# Body effect and minimum capacitance of a MOS structure

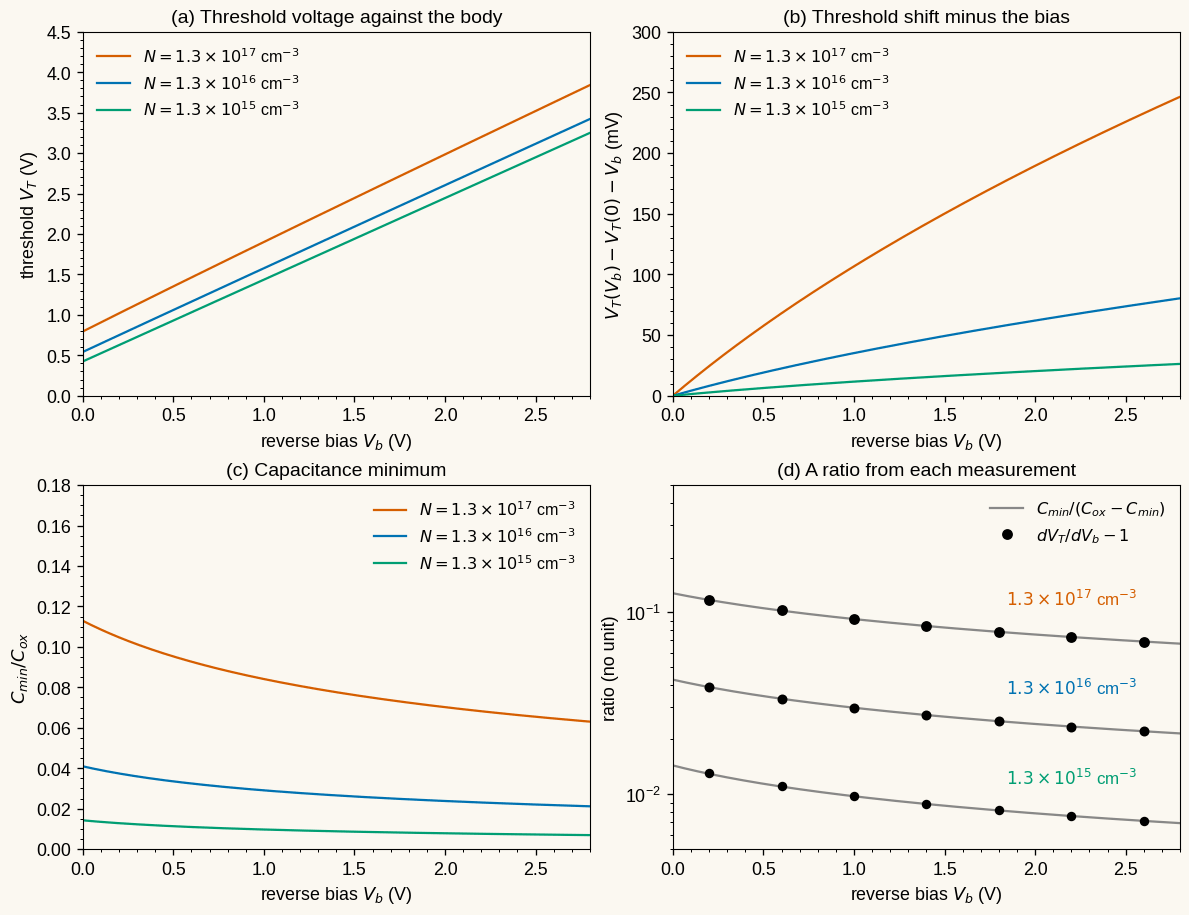

**Figure 1.** Calculated body effect and high-frequency capacitance for three acceptor densities $N$ in a model p-type semiconductor (not a real material) at 300 K, without interface traps. (a) Threshold voltage $V_T$, counted against the body, versus reverse bias $V_b$ of the inversion layer. (b) Threshold shift after subtraction of $V_b$. (c) Minimum capacitance $C_{min}$ relative to the insulator capacitance $C_{ox}=0.863$ µF/cm². (d) Ratios obtained from capacitance (lines) and from threshold slope (dots; differences over 0.4 V).

The slope of the threshold voltage and the capacitance minimum give the same ratio. For the orange curve at $V_b=1$ V, panel (c) gives $C_{min}/C_{ox}\approx0.084$, hence $C_{min}/(C_{ox}-C_{min})\approx0.084/0.916=0.092$. The rise of the orange curve in panel (b) from 0.5 to 1.5 V, expressed in volts and divided by 1 V, reproduces this number. Both routes yield $C_d/C_{ox}$, where $C_d$ is the depletion capacitance at threshold: it sets the extra gate voltage needed to balance the growing depletion charge, and it lies in series with $C_{ox}$ in the capacitance measurement. The agreement in panel (d) is therefore an identity of the depletion model, not an independent test of it.

Threshold data can thus stand in for a measurement of $C_{min}$. Once $C_{ox}$ is known, each dot gives a depletion width $W=\varepsilon_s/C_d$, where $\varepsilon_s$ is the permittivity of the semiconductor and $\varepsilon_s/C_{ox}=14.56$ nm here. For the highest doping, the dots at 0.2 and 2.6 V (0.117 and 0.069) correspond to $W\approx124$ and 211 nm. In a uniformly doped body $W^2$ grows linearly with $V_b$, so that $N=2\varepsilon_s\,\Delta V_b/(q\,\Delta W^2)$, with $q$ the elementary charge and $\Delta$ the difference between the two biases. This returns $1.3\times10^{17}$ cm⁻³, the doping put into the calculation, without using the flat-band voltage or any capacitance measured in depletion.

The run behind this took under 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
